Dear colleague,

The first calculation below of the corner rounding in your ArF immersion metal elbow is **wrong**: it adds two edge profiles that have to be multiplied. I take it through to its answer, show you the symptom and the faulty line, and then derive the pullback and radius that do follow from the model.

**Model and definitions**

I take the image $I$ to be the drawn pattern, 1 where clear and 0 where dark, convolved with the normalised Gaussian

$$G(x,y)=\frac{1}{2\pi s^2}\exp\left(-\frac{x^2+y^2}{2s^2}\right).$$

The clear level is then $I=1$, and I take the printed metal to be the region $I>1/2$. Optics and resist enter through the single deviation $s$, for which I assume 25 nm. All lengths below are results of this model.

Begin with an isolated corner, the clear quadrant $x>0$, $y>0$. Write $\xi=x/s$, $\eta=y/s$ and

$$\varphi(t)=\frac{e^{-t^2/2}}{\sqrt{2\pi}},\qquad F(t)=\int_{-\infty}^{t}\varphi(t')\,dt',$$

so that $F'=\varphi$ and $\varphi'=-t\varphi$. A single straight edge, clear for $x>0$, has the profile $F(\xi)$. It prints where it was drawn, because $F(0)=1/2$.

Let the contour $I=1/2$ cross the diagonal at $\xi=\eta=u$. The pullback is the distance from the drawn corner to that point:

$$d=\sqrt2\,u\,s. \tag{1}$$

The corner radius $R$ is the contour's radius of curvature at the same point. To find it, use $p=(\xi+\eta)/\sqrt2$ along the diagonal and $q=(\xi-\eta)/\sqrt2$ across it. For an image symmetric in $\xi$ and $\eta$, the contour $p(q)$ is even, so $p'(0)=0$ and $R=s/p''(0)$. Differentiating $I(p(q),q)=1/2$ twice gives $I_p\,p''+I_{qq}=0$ at $q=0$, where subscripts denote partial derivatives. On the diagonal $I_p=\sqrt2\,I_\xi$ and $I_{qq}=I_{\xi\xi}-I_{\xi\eta}$. Hence

$$R=\frac{\sqrt2\,s\,I_\xi}{I_{\xi\eta}-I_{\xi\xi}}\quad\text{at }\xi=\eta=u. \tag{2}$$

**The wrong attempt**

The false argument runs as follows. The corner consists of two edges, so add their profiles, and subtract 1 to bring the clear level back to unity:

$$I^{\mathrm w}=F(\xi)+F(\eta)-1.\qquad\textbf{(wrong)} \tag{3}$$

This passes two checks. It tends to 1 deep inside the clear quadrant, and far along either edge it reduces to the profile of that edge.

On the diagonal the threshold condition reads $2F(u_{\mathrm w})-1=1/2$. Thus $F(u_{\mathrm w})=3/4$ and $u_{\mathrm w}=0.674$. The derivatives there are $I^{\mathrm w}_\xi=\varphi(u_{\mathrm w})$, $I^{\mathrm w}_{\xi\xi}=-u_{\mathrm w}\varphi(u_{\mathrm w})$ and $I^{\mathrm w}_{\xi\eta}=0$. Equations (1) and (2) then give

$$d_{\mathrm w}=\sqrt2\,u_{\mathrm w}s=0.954\,s,\qquad R_{\mathrm w}=\frac{\sqrt2\,s}{u_{\mathrm w}}=2.10\,s.\qquad\textbf{(wrong)} \tag{4}$$

**The symptom**

Follow the diagonal out to the dark side. At $\xi=\eta=-1$, equation (3) gives $I^{\mathrm w}=-0.683$, and farther out it tends to $-1$. A pattern that is nowhere negative, convolved with a positive kernel, cannot give a negative image.

You can also catch the error at the drawn corner itself, without doing an integral. The four quadrants that meet there make up a fully clear plane, whose image is 1. By the symmetry of $G$, each contributes the same amount at the origin, so $I(0,0)=1/4$. Equation (3) gives 0.

**The faulty line**

The fault is in (3); the steps from there to (4) are correct operations on the wrong image. With $H$ the unit step, $F(\xi)$ is the blurred form of $H(x)$. Since convolution is linear, (3) is the image of the pattern

$$H(x)+H(y)-1.$$

This pattern is 1 in the clear quadrant and 0 in the two adjacent ones, but it is $-1$ in the opposite quadrant. The dark half-planes $x<0$ and $y<0$ overlap there, and the sum removes the light of their overlap twice.

No other offset or scaling repairs it. For any sum $g(x)+h(y)$, the values at opposite vertices of a rectangle with sides along the axes add to the same total. Demanding 1 deep in the clear quadrant and 0 deep in its two neighbours therefore forces $-1$ in the fourth.

**The mended derivation**

A point is clear when $x>0$ *and* $y>0$, so the pattern is the product $H(x)H(y)$. The Gaussian also factorises, and the convolution separates:

$$I=\int_0^\infty\!\!\int_0^\infty\varphi(\xi-\xi')\,\varphi(\eta-\eta')\,d\xi'\,d\eta'=F(\xi)\,F(\eta). \tag{5}$$

This image lies between 0 and 1, equals $1/4$ at the origin, and reduces to a single edge profile far along either edge. The printed contour is

$$F(x/s)\,F(y/s)=\tfrac12.$$

On the diagonal $F(u)=1/\sqrt2$, which gives $u=0.545$. The derivatives at that point are

$$I_\xi=\varphi(u)F(u),\qquad I_{\xi\xi}=-u\,\varphi(u)F(u),\qquad I_{\xi\eta}=\varphi(u)^2.$$

Insert them in (2), cancel $\varphi(u)F(u)$ and use $1/F(u)=\sqrt2$. Together with (1), this gives

$$d=\sqrt2\,u\,s=0.771\,s,\qquad R=\frac{\sqrt2\,s}{u+\sqrt2\,\varphi(u)}=1.37\,s. \tag{6}$$

Subtracting (3) from (5) shows what the sum left out:

$$I-I^{\mathrm w}=\bigl[1-F(\xi)\bigr]\bigl[1-F(\eta)\bigr].$$

This is the image of the opposite quadrant, the one removed twice. It vanishes far along either edge, which is why the straight-edge check passed. It is positive at every finite point, so the wrong contour lies inside the correctly printed region and overstates the pullback. Where the wrong contour crosses the diagonal, the image is in fact $(3/4)^2=9/16$.

The radius suffers from a second loss. The term $\sqrt2\,\varphi(u)$ in (6) comes from the mixed derivative, which is zero for a sum, and it supplies 47% of the curvature. The larger value of $u_{\mathrm w}$ makes up part of that loss but not all of it, so the wrong corner is also too blunt.

The plot below shows the half-level contours of the product (5) and the sum (3) for $s$ = 25 nm; the drawn corner is at the origin, and the metal lies above and to the right of each contour. Both approach the drawn edges $x=0$ and $y=0$ far from the corner, but the wrong one cuts deeper into the metal. It crosses the diagonal at $x=y$ = 16.9 nm, where the correct one crosses at 13.6 nm.

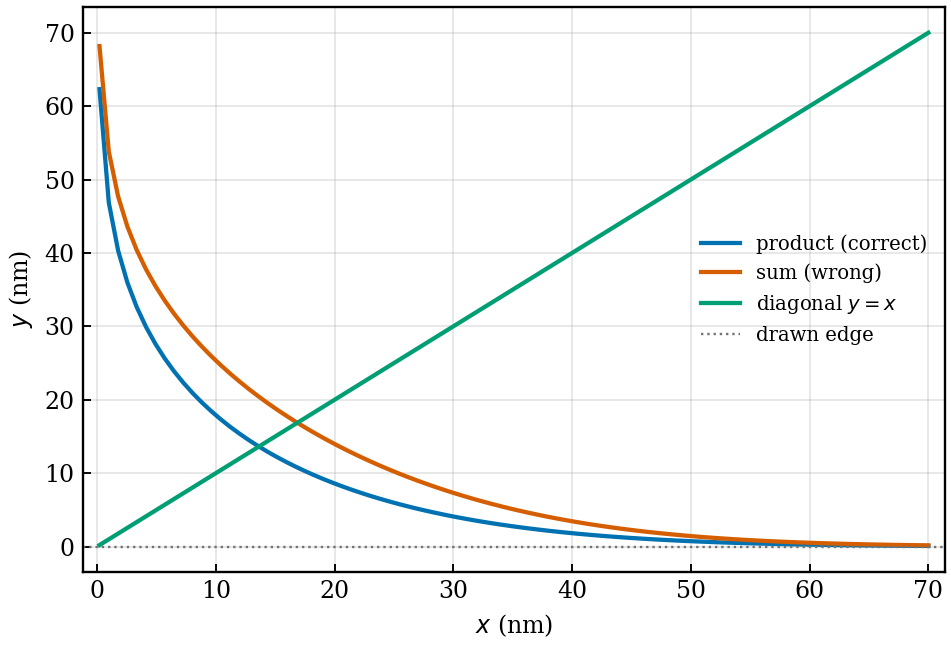

**The size of the error in your elbow**

Draw the elbow as the quadrant $x>0$, $y>0$ with the quadrant $x>w$, $y>w$ removed. This leaves two long arms of width $w$, which I assume to be 100 nm. By linearity and (5),

$$I_{\mathrm{elbow}}=F(\xi)F(\eta)-F(\xi-w/s)\,F(\eta-w/s). \tag{7}$$

For $w/s\to\infty$ the second product vanishes near the outer corner, and (6) applies there. Near the inner corner the first product tends to 1, so the half-level condition sets the second product equal to $1/2$. The same $d$ and $R$ thus describe both corners: metal is lost at the outer one and gained at the inner one.

For the assumed width I have also solved (7) for its two diagonal crossings and evaluated (2) at each. The largest departure of the two displacements and two radii from (6) is 0.0065 nm. The table uses the isolated-corner results (4) and (6), with $s$ = 25 nm.

| Quantity | Sum (wrong) | Product (correct) | Excess | Relative excess |
|---|---|---|---|---|
| Pullback along the diagonal | 23.8 nm | 19.3 nm | 4.6 nm | 24% |
| Radius on the diagonal | 52.4 nm | 34.3 nm | 18.1 nm | 53% |

The slip also matters if you work backwards from a contour to the blur. Applied to a corner that obeys this model, (4) would return $s$ = 20.2 nm from the pullback and $s$ = 16.4 nm from the radius. The two values disagree, and both fall below the 25 nm that produced the contour. To tell the two formulas apart without knowing the blur, take the ratio $R/d$, from which $s$ cancels: the sum gives 2.20, and the product gives 1.78.